Sum rules for three-terminal transcapacitances

Definitions and premises

A transistor has a gate G, a source S and a drain D at voltages V_G, V_S and V_D, with V_GS = V_G − V_S and V_DS = V_D − V_S. The indexes i and j run over G, S, D in this order, and the indexes a and b run over S and D. The elementary charge is e > 0. A terminal current counts as positive when it enters the device. Three premises define the devices considered.

P1. Closure. Neither conduction current nor displacement current crosses the boundary of the device anywhere but at the three terminals.

P2. Quasi-static response. To first order in the rates of change of the voltages, the total current at terminal i is

I_i = I_i⁰ + dQ_i/dt.   (1)

The steady current I_i⁰ and the terminal charge Q_i are continuously differentiable functions of the instantaneous voltages. Each Q_i is fixed by the steady-state charge distribution that belongs to those voltages.

P3. No outside reference. The three voltages determine the steady state uniquely. No further electrode or reservoir holds any part of the device at a fixed potential, and potentials and energies enter the equations for the state through their gradients and differences.

The transcapacitances are

C_ij = ∂Q_i/∂V_j,   (2)

taken with the other two voltages fixed. The first index labels the row and the charge; the second labels the column and the voltage. No minus sign is attached to the off-diagonal entries, so an ordinary capacitor between gate and source contributes negatively to C_GS. The matrix is called reciprocal when C_ij = C_ji for all i and j.

Two further premises define an intrinsic n-type channel, for which the entries can be calculated.

P4. Local charge control. The channel is uniform along 0 ≤ x ≤ L. Its electrons have the local electrochemical potential −eV(x, t) and carry the charge −q per unit length. Here q is a smooth function of u = V_G − V, with q > 0 and c = dq/du > 0. The gate carries the opposite charge +q at the same x, and no other charge varies with the voltages. The contacts impose V = V_S at x = 0 and V = V_D at x = L.

P5. Drift and diffusion. With a constant mobility μ, the channel current in the +x direction is

I = −μq ∂V/∂x.   (3)

Statement

Results 1 to 4 follow from P1 to P3. Result 5 uses P4 and P5 as well.

Result 1. At any bias, every column and every row of the matrix sums to zero:

Σ_i C_ij = 0,   Σ_j C_ij = 0.   (4)

Result 2. These rules leave four independent entries. If C_GG, C_GD, C_DG and C_DD are chosen, the other five are

C_GS = −C_GG − C_GD,
C_DS = −C_DG − C_DD,
C_SG = −C_GG − C_DG,
C_SD = −C_GD − C_DD,
C_SS = C_GG + C_GD + C_DG + C_DD.   (5)

Result 3. The three departures from reciprocity are equal:

C_GD − C_DG = C_DS − C_SD = C_SG − C_GS = Δ.   (6)

The sum rules do not require Δ to vanish.

Result 4. A device with mirror symmetry between source and drain is reciprocal at V_DS = 0, and two independent entries remain there.

Result 5. In the intrinsic channel, Δ is nonzero under drain bias and has the sign of V_DS. At V_DS = 0, with C₀ = cL, the matrix is

(C_GG, C_GS, C_GD) = C₀ (1, −1/2, −1/2),
(C_SG, C_SS, C_SD) = C₀ (−1/2, 1/3, 1/6),
(C_DG, C_DS, C_DD) = C₀ (−1/2, 1/6, 1/3),   (7)

and the departure from reciprocity begins with the slope

∂Δ/∂V_DS = Lc²/(6q) at V_DS = 0.   (8)

Proof of the column rule

Charge conservation and Gauss's law make the sum of the conduction and displacement current densities free of divergence. Its flux through the closed boundary of the device is therefore zero. By P1 this flux consists of the three terminal currents, so I_G + I_S + I_D = 0 at every instant.

For constant voltages this gives Σ_i I_i⁰ = 0, and that relation holds at each bias point. Summing (1) over the terminals and applying the chain rule then leaves

0 = Σ_i dQ_i/dt = Σ_j (Σ_i C_ij) dV_j/dt.

At a given bias point the three rates dV_j/dt can be chosen independently. Each bracket must vanish, which is the first rule in (4). Equivalently, Q_G + Q_S + Q_D is a constant.

Proof of the row rule

Take a steady state with electrostatic potential φ, and add the same constant s to all three voltages. Construct a trial state by replacing φ with φ + s and lowering every electron electrochemical potential by es. The trial state meets the new conditions at the terminals.

The electric field is unchanged, because it is a gradient. The electron Hamiltonian changes by the constant −es, so its wave functions are unchanged and all its levels fall by es. Differences between levels and electrochemical potentials are thus unchanged, and so are the occupations, the charge density and the currents. The trial state solves the same equations as the original state, and by the uniqueness in P3 it is the state of the device at the shifted voltages. By P2, equal charge distributions give equal terminal charges:

Q_i(V_G + s, V_S + s, V_D + s) = Q_i(V_G, V_S, V_D).   (9)

Differentiating (9) with respect to s at s = 0 gives C_iG + C_iS + C_iD = 0, the second rule in (4). Choosing s = −V_S in (9) shows also that each charge is a function of the two differences V_GS and V_DS.

Counting the independent entries

The rules (4) are six linear conditions on nine entries. They are not independent, since the three row sums and the three column sums both add up to the sum of all nine entries. At most five conditions are independent, and at least four entries remain free.

Now fix C_GG, C_GD, C_DG and C_DD. Rows G and D give the first two lines of (5), and columns G and D give the next two. Row S then gives C_SS = −C_SG − C_SD, which is the last line. Four entries therefore determine the matrix. The sixth condition, column S, reads

C_GS + C_SS + C_DS = (−C_GG − C_GD) + (C_GG + C_GD + C_DG + C_DD) + (−C_DG − C_DD) = 0,

and it is met for any values of the four. The number of independent entries is four, which proves Result 2.

The departure from reciprocity

Subtracting the appropriate lines of (5) gives

C_DS − C_SD = (−C_DG − C_DD) − (−C_GD − C_DD) = C_GD − C_DG,
C_SG − C_GS = (−C_GG − C_DG) − (−C_GG − C_GD) = C_GD − C_DG.

This is (6). Since C_GD and C_DG are two of the freely chosen entries, the sum rules leave their difference open, which completes Result 3. Reciprocity is the single further condition Δ = 0, and it reduces the count from four to three.

The content of this condition follows from the work Σ_i V_i dQ_i supplied by the charging currents. The column rule gives dQ_S = −dQ_G − dQ_D, so that

Σ_i V_i dQ_i = V_GS dQ_G + V_DS dQ_D.

Take the voltages counterclockwise around a simple closed loop in the plane with V_GS as abscissa and V_DS as ordinate. Integration by parts, followed by Green's theorem, gives

∮ Σ_i V_i dQ_i = −∮ (Q_G dV_GS + Q_D dV_DS) = ∬ Δ dV_GS dV_DS,   (10)

where the double integral covers the enclosed area and ∂Q_G/∂V_DS − ∂Q_D/∂V_GS = C_GD − C_DG has been used. Reciprocity throughout a simply connected bias region is thus equivalent to the charging work being the differential of a function of the voltages. Premises P1 to P3 do not assert that such a function exists.

Mirror symmetry at zero drain bias

Mirror symmetry means that exchanging V_S and V_D exchanges Q_S and Q_D and leaves Q_G unchanged. A bias point with V_S = V_D is mapped onto itself by this exchange. Differentiating there gives C_GS = C_GD and C_SG = C_DG. Row G and column G of (4) then require

C_GS = C_GD = C_SG = C_DG = −C_GG/2.

Hence Δ = 0, and (5) reduces to C_SS = C_DD and C_SD = C_DS = C_GG/2 − C_DD. The two entries C_GG and C_DD determine the matrix, which proves Result 4.

Terminal charges of the intrinsic channel

The channel is connected to both source and drain, so the share of its charge that belongs to each must be derived from the currents in (1). Let F(u) be an antiderivative of q(u). Since V_G does not depend on x, ∂F/∂x = −q ∂V/∂x. Equation (3) and the continuity equation for the line charge −q become

I = μ ∂F/∂x,   ∂I/∂x = ∂q/∂t.   (11)

Write u_a = V_G − V_a and q_a = q(u_a) for the values at the two ends. Integrating the first equation of (11) shows that the average of I over the channel length is −I₀, where

I₀ = (μ/L) [F(u_S) − F(u_D)].

This quantity depends on the instantaneous terminal voltages and not on their rates.

Introduce ξ = x/L and the weights w_S = 1 − ξ and w_D = ξ. Multiply the continuity equation by each weight and integrate by parts over 0 ≤ x ≤ L:

d/dt ∫ w_D q dx = I(L) − (1/L) ∫ I dx = I(L) + I₀,
d/dt ∫ w_S q dx = −I(0) + (1/L) ∫ I dx = −I(0) − I₀.

The currents entering the device are I_S = I(0) and I_D = −I(L), and P4 gives I_G = d/dt ∫ q dx. They take the form (1) with I_G⁰ = 0, I_S⁰ = −I₀, I_D⁰ = I₀ and

Q_G = L ∫₀¹ q dξ,   Q_a = −L ∫₀¹ w_a q dξ.   (12)

Additive constants, which do not affect (2), are set to zero. Because w_S + w_D = 1, the three charges add up to zero.

The departure of q from its steady profile is of first order in the rates. Its time derivative is of second order and is dropped under P2, so (12) is evaluated with the steady profile. In a steady state (11) makes I independent of x and F linear in x:

F(u(ξ)) = w_S F(u_S) + w_D F(u_D).   (13)

Since q > 0, F increases strictly, and (13) fixes a unique u(ξ) between u_S and u_D. The voltages enter through the differences u_S and u_D, in agreement with (9).

The channel matrix at any drain bias

Differentiate (13) at fixed ξ, using dF/du = q, ∂u_b/∂V_b = −1 and ∂u_b/∂V_G = 1. This gives q ∂u/∂V_b = −w_b q_b and q ∂u/∂V_G = w_S q_S + w_D q_D. Multiplying by c/q converts these into changes of the local charge:

∂q/∂V_b = −(c/q) w_b q_b,   ∂q/∂V_G = (c/q)(w_S q_S + w_D q_D).   (14)

Define the three integrals

M_ab = L ∫₀¹ w_a w_b (c/q) dξ,   M_SD = M_DS,   (15)

with c and q taken at u(ξ). Differentiating (12) under the integral sign and inserting (14) yields all nine entries:

C_ab = M_ab q_b,
C_aG = −Σ_b M_ab q_b,
C_Gb = −Σ_a M_ab q_b,
C_GG = Σ_a Σ_b M_ab q_b.   (16)

The last two lines use w_S + w_D = 1. Each row and each column of (16) sums to zero, as (4) demands.

Although M_ab is symmetric, C_DS contains the charge q_S at the source end and C_SD contains the charge q_D at the drain end. Therefore

Δ = C_DS − C_SD = M_SD (q_S − q_D).   (17)

The integrand of M_SD is positive for 0 < ξ < 1, so M_SD > 0. The function q(u) increases strictly, and u_S − u_D = V_DS, so q_S − q_D has the sign of V_DS. The same is then true of Δ. This channel obeys both sum rules and is nonreciprocal at every nonzero drain bias.

A closed form follows for the linear law q = cu, with constant c and with u_S and u_D positive. Then c/q = 1/u, and (13) becomes u² = w_S u_S² + w_D u_D². Changing the variable from ξ to u in (15) gives

M_SD = 2L (u_S² − u_D²)⁻³ ∫ (u_S² − u²)(u² − u_D²) du,

with the integral running from u_D to u_S. The integral equals (2/15)(u_S − u_D)³(u_S² + 3u_S u_D + u_D²). With ρ = u_D/u_S, equation (17) becomes

Δ = (4/15) cL (1 − ρ)(1 + 3ρ + ρ²)/(1 + ρ)³.

This vanishes at ρ = 1 and tends to 4cL/15 as the drain end empties, ρ → 0.

The off-diagonal transcapacitances (16) for this linear law are plotted in units of cL against V_DS/u_S = 1 − ρ, with u_S held fixed. At V_DS = 0 the matrix is reciprocal, with the four entries that involve the gate meeting at −1/2 and the other two at 1/6. Under drain bias each pair C_ij and C_ji separates, and the three gaps are all equal to Δ, as (6) requires.

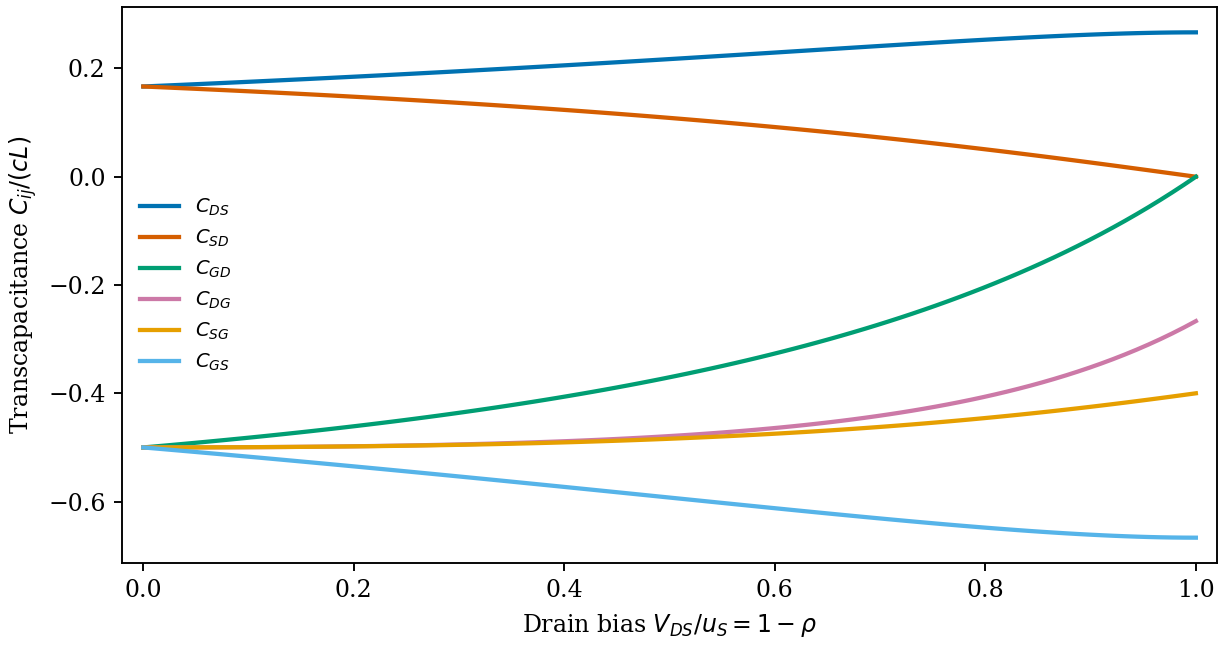

The channel matrix at zero drain bias

At V_DS = 0, equation (13) makes u uniform. Then q_S = q_D = q, and c/q can be taken outside the integral (15). The remaining integrals are

∫₀¹ (1 − ξ)² dξ = ∫₀¹ ξ² dξ = 1/3,   ∫₀¹ ξ(1 − ξ) dξ = 1/6.

The first line of (16) gives C_SS = C_DD = C₀/3 and C_SD = C_DS = C₀/6. The next two lines give −C₀/2 for each off-diagonal entry that involves the gate, and the last gives C_GG = C₀. This is (7). The entry C_SD is positive because raising V_D removes electrons along the whole channel, and the fraction w_S of this positive change of charge is supplied through the source.

As V_DS → 0, M_SD tends to Lc/(6q) and (q_S − q_D)/V_DS tends to c. Their product is the slope (8), and the proof of Result 5 is complete.

The drain column of (7) can also be obtained without dividing the channel charge between the contacts. Start from V_DS = 0 and apply a small drain signal δV_D proportional to exp(σt), with σ a complex frequency. Put g = μq/L and θ² = σC₀/g. Linearizing (11) gives

δI = g ∂δu/∂ξ,   ∂²δu/∂ξ² = θ² δu,

with δu = 0 at ξ = 0 and δu = −δV_D at ξ = 1. The solution is δu = −δV_D sinh(θξ)/sinh θ. The terminal currents are δI_G = σC₀ ∫₀¹ δu dξ, δI_S = δI(0) and δI_D = −δI(1), where the argument is now ξ. Expanding them for small θ gives

δI_G/δV_D = −gθ tanh(θ/2) = −σC₀/2 + O(gθ⁴),
δI_S/δV_D = −gθ/sinh θ = −g + σC₀/6 + O(gθ⁴),
δI_D/δV_D = gθ coth θ = g + σC₀/3 + O(gθ⁴).

By (1), the coefficients of σ are C_GD, C_SD and C_DD, and they agree with (7). The expansion parameter behind P2 is here |θ|² = |σ|cL²/(μq).

Illustration: a model InGaAs nanosheet at zero drain bias

The function q(u) is supplied by the following model. A sheet of width W, thickness t_s and permittivity ε_s is gated on both broad faces through an oxide of thickness t_ox and permittivity ε_ox. The field is taken normal to these faces, and the side walls are omitted. The electrons occupy one parabolic, spin-degenerate subband in one valley, with mass m* and edge E₁. Their distribution across the sheet is held fixed at 2cos²(πζ), where ζ is the distance from the midplane in units of t_s and |ζ| ≤ 1/2.

The density of states per unit area is m*/(πħ²). Integrating it with the Fermi–Dirac occupation at temperature T gives

q = c_Q v ln(1 + exp η),   c_Q = e²m*W/(πħ²),   (18)

where v = k_BT/e and η = (−eV − E₁)/(k_BT).

Each oxide layer carries half of the electric flux and takes up the voltage q t_ox/(2Wε_ox). Inside the sheet, Gauss's law gives dφ/dζ = q t_s p(ζ)/(Wε_s), where p(ζ) = ζ + sin(2πζ)/(2π) is the integral of the electron distribution from the midplane. Average the potential drop from the face with the weight dp/dζ and integrate by parts. The result is κq t_s/(Wε_s), with

κ = ∫ p² dζ = 1/12 + 1/(2π²) + 1/(8π²) = 1/12 + 5/(8π²),

the integral running from −1/2 to 1/2. The total drop from the gate to the mean potential felt by the electrons is q/c_e, where

1/c_e = t_ox/(2Wε_ox) + κt_s/(Wε_s).   (19)

For a fixed wave function, E₁ equals a constant minus e times that mean potential. Collecting the confinement energy and the work-function difference in a constant V₀ gives

u − V₀ = vη + q/c_e.   (20)

Equation (18) gives dq/dη = c_Q v/(1 + exp(−η)). Differentiating (20) with respect to q then yields

1/c = 1/c_e + (1 + exp(−η))/c_Q.   (21)

Both q and c are positive, as P4 requires.

The assumed dimensions are L = 100 nm, W = 30 nm, t_s = 5 nm and t_ox = 3 nm. The assumed material parameters are m* = 0.05 times the free-electron mass and relative permittivities of 14 for the sheet and 15 for the oxide. The results below belong to this model and are not measured properties of InGaAs. No mobility is needed, since μ does not appear in (16). The operating point is T = 300 K, V_DS = 0 and V_GS − V₀ = 0.2 V.

Equations (18) and (19) give c_Q = 1.00 aF/nm and c_e = 1.74 aF/nm. Solving (18) and (20) together gives η = 4.91 and a sheet density q/(eW) = 2.65 × 10¹² cm⁻². Equation (21) gives c = 0.634 aF/nm, with the density-of-states term making up 64 percent of 1/c. Hence C₀ = 63.4 aF.

Taking C_GG, C_GD, C_DG and C_DD from (7) and the other five entries from (5) gives

(C_GG, C_GS, C_GD) = (63.4, -31.7, -31.7) aF,
(C_SG, C_SS, C_SD) = (-31.7, 21.1, 10.6) aF,
(C_DG, C_DS, C_DD) = (-31.7, 10.6, 21.1) aF.

Every row and every column sums to zero within the rounding, and the matrix is reciprocal. By (8), the three differences in (6) grow from zero at the common rate ∂Δ/∂V_DS = 52.5 aF/V. A drain bias thus removes the reciprocity of this nanosheet in first order, while the sum rules (4) continue to hold.